# Shadow moiré: from two grating crossings to the warpage of a soldered board

**Conventions.** A flat grating of zero thickness lies in the plane $z=0$, with its lines along $y$ and with pitch $p$. Its transmission $T(x)$ is 1 within $p/4$ of a multiple of $p$ and 0 elsewhere, so slits and bars are equally wide. The surface to be measured lies below it at $z=-w(x,y)$, and $w\ge 0$ is the gap. Light travels in straight rays through a uniform medium and is scattered once, diffusely, by the surface.

Unless a problem says otherwise, source and camera are distant: the illuminating rays are parallel to one another, and so are the viewing rays. Both sets are parallel to the $xz$ plane. The source stands toward negative $x$ at angle $\alpha$ from the grating normal, and the camera toward positive $x$ at angle $\beta$. Both angles lie in $[0,\pi/2)$ and are not both zero. The slope $|\partial w/\partial x|$ is smaller than $\cot\alpha$ and $\cot\beta$, so no part of the surface shades or hides another.

## Problem 1. Why tangents, and why their sum?

Light reaches the surface point $P=(x,y,-w)$ and goes on to the camera. Find the distance between its two crossings of the grating plane.

**Solution.** Follow the illuminating ray backward from $P$. Its direction is $(-\sin\alpha,0,\cos\alpha)$, so it rises through the gap after a path $w/\cos\alpha$ and meets the grating at

$$x_{\mathrm{in}}=x-w\tan\alpha .$$

The viewing ray leaves $P$ along $(\sin\beta,0,\cos\beta)$ and meets the grating at

$$u=x+w\tan\beta .$$

The crossings are separated by

$$s=u-x_{\mathrm{in}}=Kw,\qquad K=\tan\alpha+\tan\beta . \tag{1}$$

*On the tangents.* The grating responds to sideways displacement, and a tangent is the sideways displacement per unit height. The position $x$ has cancelled, so equal gaps give equal separations anywhere in the field.

*On the plus sign.* The two rays lean away from each other. With the camera on the side of the source, $\beta$ changes sign and the separation becomes $w|\tan\alpha-\tan\beta|$. It vanishes when the camera looks along the illuminating ray, and the separation then carries no information on the gap.

## Problem 2. Where do the fringes come from?

Let the picture be calibrated in the coordinates $(u,y)$ of the grating plane, and let each pixel average over one pitch in $u$. Find the brightness for a uniform gap, and the gaps at which it is greatest.

**Solution.** Let $I_0$ be the brightness the surface would have without the grating, taken as constant across a pixel. Light has to pass a slit on the way in and a slit on the way out, so

$$I(u)=I_0\,T(u)\,T(u-s).$$

Define the fringe order $\nu=s/p$, a real number. The pixel records $I_0C(\nu)$, where

$$C(\nu)=\frac1p\int_{-p/2}^{p/2}T(u)\,T(u-\nu p)\,du .$$

Write $\nu=m+f$, with $m$ an integer and $-\tfrac12<f\le\tfrac12$. A shift by $m$ pitches leaves $T$ unchanged. What remains is the overlap of two slits of width $p/2$ displaced by $|f|p$, which has length $p/2-|f|p$. The next slit is displaced by at least $p/2$ and adds nothing. Hence

$$C(\nu)=\tfrac12-|f| . \tag{2}$$

The brightness is a triangular wave in the gap. It is greatest at the integers $\nu=N$, where $s=Np$, and Eq. (1) gives the **shadow moiré fringe equation**

$$\boxed{\,w=\frac{Np}{\tan\alpha+\tan\beta}=N\Delta,\qquad \Delta=\frac pK\,} \tag{3}$$

Here $\Delta$ is the change of gap from one bright fringe to the next.

*On the numbering.* Contact is the bright fringe $N=0$. Dark fringes lie at half-integer orders, where every ray that enters through a slit and heads for the camera meets a bar. Between fringes, $w=\nu\Delta$.

*On the scale.* The instrument used below has $p=$ 0.1 mm, $\alpha=$ 50° and $\beta=$ 20°. This gives $K=$ 1.556 and $\Delta=$ 0.0643 mm.

## Problem 3. May a uniform-gap result be used on a warped surface?

Bound the error of Eq. (2) when the gap varies across a pixel. Then find where a contour of the surface appears in the picture.

**Solution.** Differentiating $s=Kw$ and $u=x+w\tan\beta$ at fixed $y$ gives

$$\frac{ds}{du}=\frac{K\,\partial w/\partial x}{1+\tan\beta\;\partial w/\partial x}.$$

Suppose $|ds/du|\le q$ across a pixel centred on $u_0$. Then $s$ stays within $qp/2$ of its central value $s_0$. The factors $T(u-s)$ and $T(u-s_0)$ agree unless $u-s_0$ lies within $qp/2$ of a slit edge. There are two edges per pitch, so these stretches have a total length of at most $2qp$. The pixel average $\bar I$ therefore obeys

$$\left|\frac{\bar I}{I_0}-C\!\left(\frac{s_0}{p}\right)\right|\le 2q .$$

Now slide the grating uniformly through one pitch along $x$ during the exposure. At displacement $\xi$ the brightness of a fixed surface point is $I_0T(u-\xi)T(u-\xi-s)$. Here $s$ is constant, because the point has a single gap, and the average over $\xi$ is the integral of Problem 2. Equation (2) then holds point by point at any permitted slope.

*On the position of a fringe.* The bright fringe $N$ is the contour $w=N\Delta$, but the picture shows it at $u=x+N\Delta\tan\beta$. Every point of one contour moves by the same amount. Each contour thus keeps its size and shape, while successive contours are displaced from one another by $\Delta\tan\beta$, here 0.0234 mm.

## Problem 4. How distant is distant?

Replace the parallel rays by a point source and a pinhole camera, both at height $L$ above the grating and a distance $D$ apart along $x$. Find the fringe equation and compare it with Eq. (3).

**Solution.** The straight line from $P$ to a point with abscissa $X$ and height $L$ reaches the grating after the fraction $w/(L+w)$ of its length. It crosses at

$$x+(X-x)\frac{w}{L+w}.$$

Subtract the crossing for the source from the crossing for the camera. The terms in $x$ cancel, and

$$s=\frac{Dw}{L+w}.$$

Setting $s=Np$ gives, for $Np<D$,

$$w=\frac{NpL}{D-Np}. \tag{4}$$

As $L\to\infty$ with $D/L=K$ fixed, Eq. (4) becomes Eq. (3). At finite $L$, using Eq. (3) with $K=D/L$ returns $s/K=wL/(L+w)$ in place of $w$. The reading is too small by the fraction $w/(L+w)$. For $L=$ 500 mm and a gap of 1 mm, that is 0.20 percent.

*On the width of the field.* The angles $\alpha$ and $\beta$ now vary from point to point, yet the fringes remain contours: what one tangent gains, the other loses. This cancellation rests on the equal heights. With the source at height $L_S$ and the camera at $L_C$, the same subtraction gives, at fixed gap,

$$\frac{\partial s}{\partial x}=w\left(\frac1{L_S+w}-\frac1{L_C+w}\right).$$

A flat surface parallel to the grating then appears tilted.

## Problem 5. What limits the gap?

Return to a distant source, but give it a width. Let $\tan\alpha$ be spread uniformly over an interval of length $\delta$, and let the intensities from different directions add. Find the contrast of the fringes.

**Solution.** By Eq. (1), the order at gap $w$ is spread uniformly over an interval of length

$$\eta=\frac{w\delta}{p}.$$

The recorded brightness is the mean of $C$ over that interval. Take $\eta\le1$. The mean distance from the centre of the interval is $\eta/4$. An interval centred on an integer therefore gives $C_+=\tfrac12-\tfrac\eta4$, and one centred on a half-integer gives $C_-=\tfrac\eta4$. The contrast at a given $\eta$ is

$$V=\frac{C_+-C_-}{C_++C_-}=1-\frac{w\delta}{p}. \tag{5}$$

At $\eta=1$ the interval covers a whole period of $C$, and its mean is $\tfrac14$ wherever it is centred. For an assumed spread $\delta=$ 0.02, the contrast at a gap of 1 mm is 0.80, and it falls to zero at 5.0 mm.

*On the pitch.* For the straight rays assumed here, halving $p$ halves both $\Delta$ and the gap $p/\delta$ at which Eq. (5) gives zero contrast. The remaining problems take $\delta=0$.

## Problem 6. Bowl or dome, and what lies between the fringes?

Show that one picture leaves the sign of the warpage open. Then find the fractional order $f$ from four pictures.

**Solution.** The function $C$ is even and has period 1. The order maps $\nu(x,y)$ and $m-\nu(x,y)$, with $m$ an integer large enough to keep the gap positive, give each surface point the same brightness. One is a bowl where the other is a dome.

To separate them, keep the surface and the camera fixed and raise the grating in steps of $\Delta/4$. Each pixel keeps its surface point, and each step adds $\tfrac14$ to the order. With a constant background $I_b$, the readings are

$$J_k=I_b+I_0\,C\!\left(\nu+\tfrac k4\right),\qquad k=0,1,2,3 .$$

The differences $A=J_0-J_2$ and $B=J_3-J_1$ are free of the background. Equation (2) gives the following values.

| Range | $C$ for $k=0,1,2,3$ | $A/I_0$ | $B/I_0$ |
|---|---|---|---|
| $0\le f\le\frac14$ | $\frac12-f,\ \frac14-f,\ f,\ \frac14+f$ | $\frac12-2f$ | $2f$ |
| $\frac14\le f\le\frac12$ | $\frac12-f,\ f-\frac14,\ f,\ \frac34-f$ | $\frac12-2f$ | $1-2f$ |

Reversing the sign of $f$ leaves $A$ unchanged and reverses $B$. In every case $|A|+|B|=I_0/2$ and $A=I_0(\tfrac12-2|f|)$. Eliminating $I_0$ gives

$$f=\pm\frac14\left(1-\frac{A}{|A|+|B|}\right), \tag{6}$$

with the sign of $B$, and with the plus sign if $B=0$.

*On light and dark patches.* Both $I_0$ and $I_b$ have dropped out, so variations of reflectance from one pixel to another do not enter $f$.

*On the missing integer.* Suppose the order changes by less than $\tfrac12$ between neighbouring pixels. Then one choice of the integer at each pixel keeps it within $\tfrac12$ of its neighbour, and the map is fixed up to a single common integer. That integer adds a constant to the gap and cancels from every height difference.

## Problem 7. What pattern does a cooled board make?

Model a printed circuit board as a metal layer of thickness $h_1$, facing the grating, bonded to a laminate of thickness $h_2$. Both layers are uniform, isotropic and linearly elastic. Their biaxial moduli, Young's modulus divided by one minus Poisson's ratio, are $M_1$ and $M_2$. The board is flat and free of stress when soldered. On cooling, the metal, if free, would shrink more than the laminate by a strain $\varepsilon$. Use linear plate theory with free edges and no external load, weight included. Relate the fringes to the curvature, the warpage and the stress.

**Solution.** The mismatch is the same in all directions in the plane, so seek a state of uniform curvature $\kappa$. Count $\kappa$ positive for a bowl that opens toward the grating. With $r$ the distance from the centre of a level board,

$$w=w_c-\tfrac12\kappa r^2 .$$

The in-plane strain varies with height as $-\kappa z$ plus a constant. Let $F$ be the tensile force per unit length in the metal. Free edges require the net force to vanish, so the laminate carries $-F$. These forces act at the two midplanes, a distance $H/2$ apart, where $H=h_1+h_2$. Bending adds a moment $-\kappa M_ih_i^3/12$ in each layer. The net moment must vanish as well:

$$\frac{FH}{2}=\frac{\kappa\,(M_1h_1^3+M_2h_2^3)}{12}.$$

The mean stress in the metal is therefore

$$\sigma_1=\frac{F}{h_1}=\frac{\kappa\,(M_1h_1^3+M_2h_2^3)}{6h_1H}. \tag{7}$$

Measured from the freely shrunk laminate, the midplane strains are $F/(M_1h_1)-\varepsilon$ in the metal and $-F/(M_2h_2)$ in the laminate. The first minus the second must equal $-\kappa H/2$, so

$$\varepsilon=\frac{F}{M_1h_1}+\frac{F}{M_2h_2}+\frac{\kappa H}{2}. \tag{8}$$

Thus $\varepsilon$, $F$ and $\kappa$ share one sign: a metal layer that shrinks more ends in tension and makes a bowl.

By Eq. (3), the bright fringes are circles with $r^2=2(w_c-N\Delta)/\kappa$. Raising the grating increases $w_c$, so the rings expand for a bowl and contract for a dome. For a bowl whose centre has order $m+f$ with $f>0$, number the rings outward by $j=0,1,2,\dots$, so that $N=m-j$. Their diameters satisfy

$$d_j^{\,2}=\frac{8\Delta}{\kappa}\,(f+j). \tag{9}$$

By Problem 3, oblique viewing leaves these diameters unchanged in the calibrated picture.

*On the word warpage.* Define the warpage of a square of side $b$ as the distance of its centre from the plane through its four corners. Expanding $\tfrac12\kappa r^2$ about any point gives a linear part plus the same quadratic term, and the linear part belongs to that plane. The corners lie at a squared distance $b^2/2$ from the centre of the square, so

$$W=\frac{|\kappa|\,b^2}{4}, \tag{10}$$

wherever the square sits on the board. A small tilt of the board adds a linear term too, and leaves $W$ unchanged.

## Problem 8. A printed circuit board after soldering

A square board of side 100 mm is examined after cooling, with the instrument of Problem 2 and the sliding grating of Problem 3. The readings are made up for this exercise. The picture shows four complete bright circles, of diameters 27.8, 57.8, 76.9 and 92.1 mm, which expand when the grating is raised. At the centre, the four stepped readings are 100, 40, 140 and 200, in arbitrary units.

Find the warpage of the board and of a square package footprint of side 30 mm. Then find the metal stress in the model of Problem 7, with the assumed parameters $h_1=$ 0.035 mm, $h_2=$ 1.6 mm, $M_1=$ 170 GPa and $M_2=$ 25 GPa, and an assumed cooling of 200 K.

**Solution.** The rings expand, so the board is a bowl and $\kappa>0$. Equation (9) requires their squared diameters to be equally spaced.

| Ring $j$ | $d_j^2$ (mm²) | Increase (mm²) |
|---|---|---|
| 0 | 773 | |
| 1 | 3341 | 2568 |
| 2 | 5914 | 2573 |
| 3 | 8482 | 2569 |

Each increase lies within one percent of the mean, $S=$ 2570 mm², so the readings fit a uniform curvature. Equations (3) and (9) give

$$\kappa=\frac{8\Delta}{S}=\frac{8p}{S\,(\tan\alpha+\tan\beta)},$$

which is 0.200 m⁻¹.

The stepped readings provide a separate check. They give $A=$ −40 and $B=$ 160, so Eq. (6) yields $f=$ 0.300. The innermost ring yields $f=d_0^2/S=$ 0.301. The two values agree within one percent, and neither needs the integer $m$.

The largest slope along $x$ is $\kappa$ times half the side, or 0.010. This is below both $\cot\alpha$ and $\cot\beta$, as the conventions require.

Carrying the uniform curvature out to the corners, as the model prescribes, Eq. (10) gives a board warpage of **0.500 mm**, or 7.8 fringe intervals. Under the package the warpage is **0.0450 mm**. A flat package resting on the corners of its footprint would stand that far above the board at its centre. This is 0.70 of a fringe interval, less than one whole fringe, and the fractional orders of Problem 6 resolve it.

The height of the board above its centre, $w_c-w=\tfrac12\kappa r^2$, is plotted from the centre to a corner for $\kappa=$ 0.200 m⁻¹. The four bright rings, placed at radii $d_j/2$ and heights $(f+j)\Delta$ with $f=$ 0.300 from the stepped readings, lie on this parabola and crowd together as it steepens. Beyond the outermost ring, at $r=$ 46 mm, the curve is the model's extrapolation, and it reaches the board warpage of 0.500 mm at the corner.

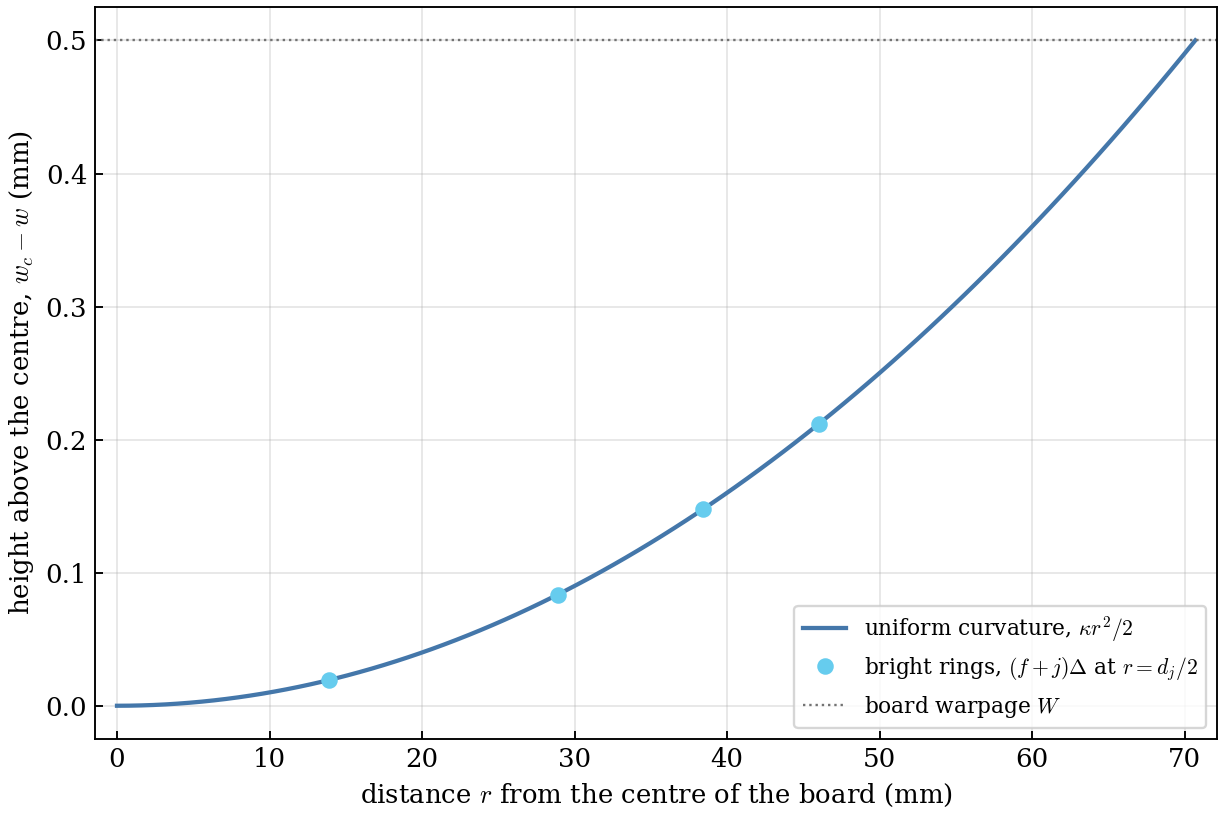

Equation (7) gives a mean tensile stress of **59.7 MPa** in the model's metal layer. Equation (8) gives a mismatch strain of 5.67 × 10⁻⁴. Divided by the assumed cooling, this means that the thermal expansion coefficient of the model's metal exceeds that of its laminate by 2.8 × 10⁻⁶ K⁻¹.

Curvature, warpage, stress and mismatch are all proportional to $\Delta$. Leaving the viewing term $\tan\beta$ out of Eq. (3) would multiply each of them by $K/\tan\alpha$, which for this instrument is 1.31.